# The words "complete charge collection" in the Fano-limited width

**The result under comment.** A photon of energy $E$ is fully absorbed in silicon and creates $N$ electron–hole pairs, with mean $\bar N=E/w$ and variance $F\bar N$. Here $w$ is the mean energy per pair and $F$ the Fano factor. With independent Gaussian readout noise of zero mean and $r$ electrons rms,

$$W_0=2\sqrt{2\ln 2}\,\sigma_0,\qquad \sigma_0^2=FwE+w^2r^2 .$$

The width is defined throughout as $2\sqrt{2\ln2}$ times the standard deviation. It is the full width at half maximum when the measured energy is Gaussian distributed.

**Beside "complete": where it enters.** The formula sets the number of collected electrons $n$ equal to $N$, so that $\operatorname{Var}n=F\bar N$. Now let each electron be lost independently with the same probability $\varepsilon$, and write $\eta=1-\varepsilon$. For fixed $N$, $n$ is binomial with mean $\eta N$ and variance $\eta(1-\eta)N$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}n=\eta(1-\eta)\bar N+\eta^2F\bar N .$$

The first term is new: it comes from the random number of electrons lost.

**Beside the energy axis: which scale?** The mean signal is now $\eta\bar N$. Calibrating the peak back to $E$ means multiplying the signal by $w/\eta$, which also enlarges the readout noise:

$$\sigma^2=FwE+\frac{\varepsilon}{1-\varepsilon}\,wE+\frac{w^2r^2}{(1-\varepsilon)^2}.$$

**Beside "first correction": the expansion.** To first order in $\varepsilon$, $\sigma^2=\sigma_0^2+\varepsilon(wE+2w^2r^2)$. Since $\delta\sigma=\delta(\sigma^2)/(2\sigma_0)$ at this order,

$$\frac{\Delta W}{W_0}=\varepsilon\,\frac{wE+2w^2r^2}{2\,(FwE+w^2r^2)} .$$

The fraction multiplying $\varepsilon$ exceeds 1 exactly when $F<1/2$, because the terms in $r^2$ cancel from that comparison. The relative broadening is then larger than the fraction of charge lost.

**Beside the numbers: O K$\alpha$ in a model CMOS sensor.** Take $E=$ 525 eV and $r=$ 1 electron rms, with assumed parameters $w=$ 3.65 eV, $F=$ 0.12 and $\varepsilon=$ 0.01.

| Quantity | Value |
|---|---|
| Mean number of pairs $\bar N$ | 143.8 |
| Width with complete collection $W_0$ | 36.73 eV |
| First correction $\Delta W$ | 1.47 eV |
| Relative correction $\Delta W/W_0$ | 3.99 % |
| Width from the unexpanded $\sigma^2$ | 38.18 eV |

To first order in this model, an average loss of one electron in 100 broadens the recalibrated line by 3.99 %.

The expansion to first order in $\varepsilon$ is plotted against the loss probability, together with the broadening from the unexpanded $\sigma^2$, for fixed $E=$ 525 eV, $r=$ 1 electron rms, $w=$ 3.65 eV and $F=$ 0.12. The two nearly coincide at small losses, and the first-order line increasingly overestimates the broadening as $\varepsilon$ grows. Both lie well above the fraction of charge lost.

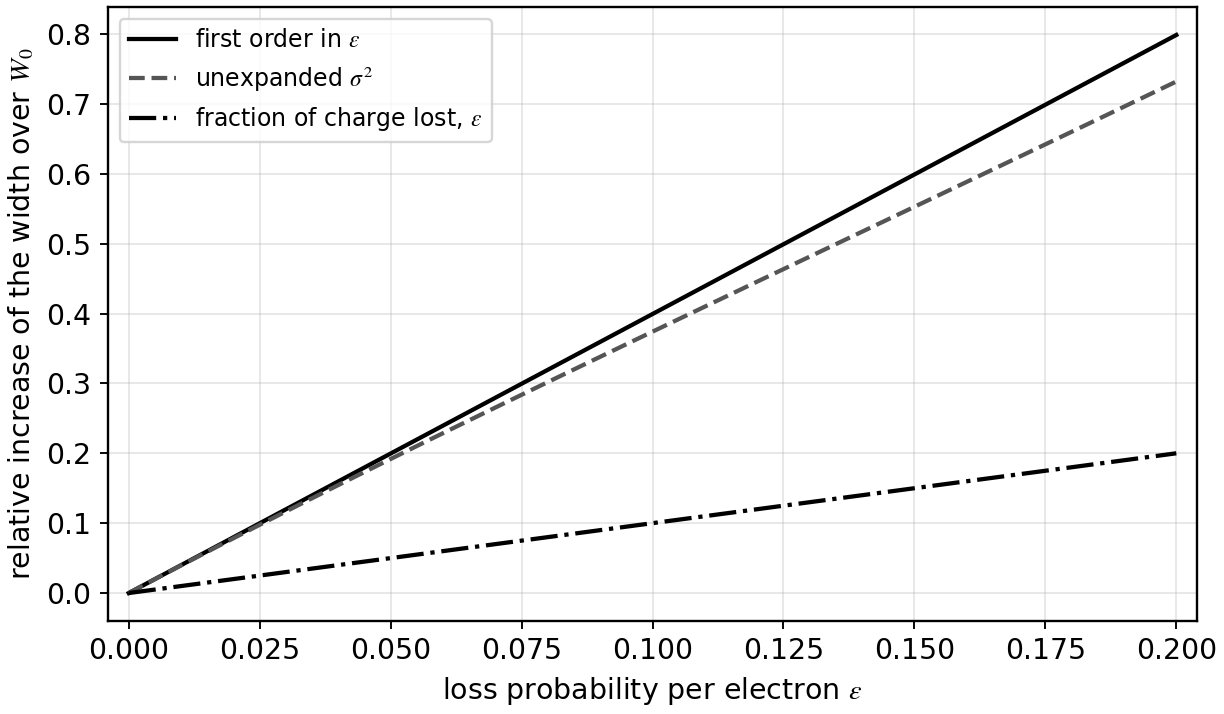

**Beside "calibrated": if the old gain is kept.** Multiplying the signal by $w$ instead of $w/\eta$ leaves the peak at $(1-\varepsilon)E$, which is 5.25 eV too low here. The variance becomes

$$\sigma_{\rm raw}^2=\eta^2FwE+\eta(1-\eta)wE+w^2r^2,$$

and the first correction to the width is

$$\frac{\Delta W_{\rm raw}}{W_0}=\varepsilon\,\frac{(1-2F)\,wE}{2\,(FwE+w^2r^2)} .$$

This is the calibrated correction minus $\varepsilon$, as $\sigma_{\rm raw}=\eta\sigma$ requires. In the model it amounts to 2.99 %. A quoted broadening therefore needs its energy scale stated with it.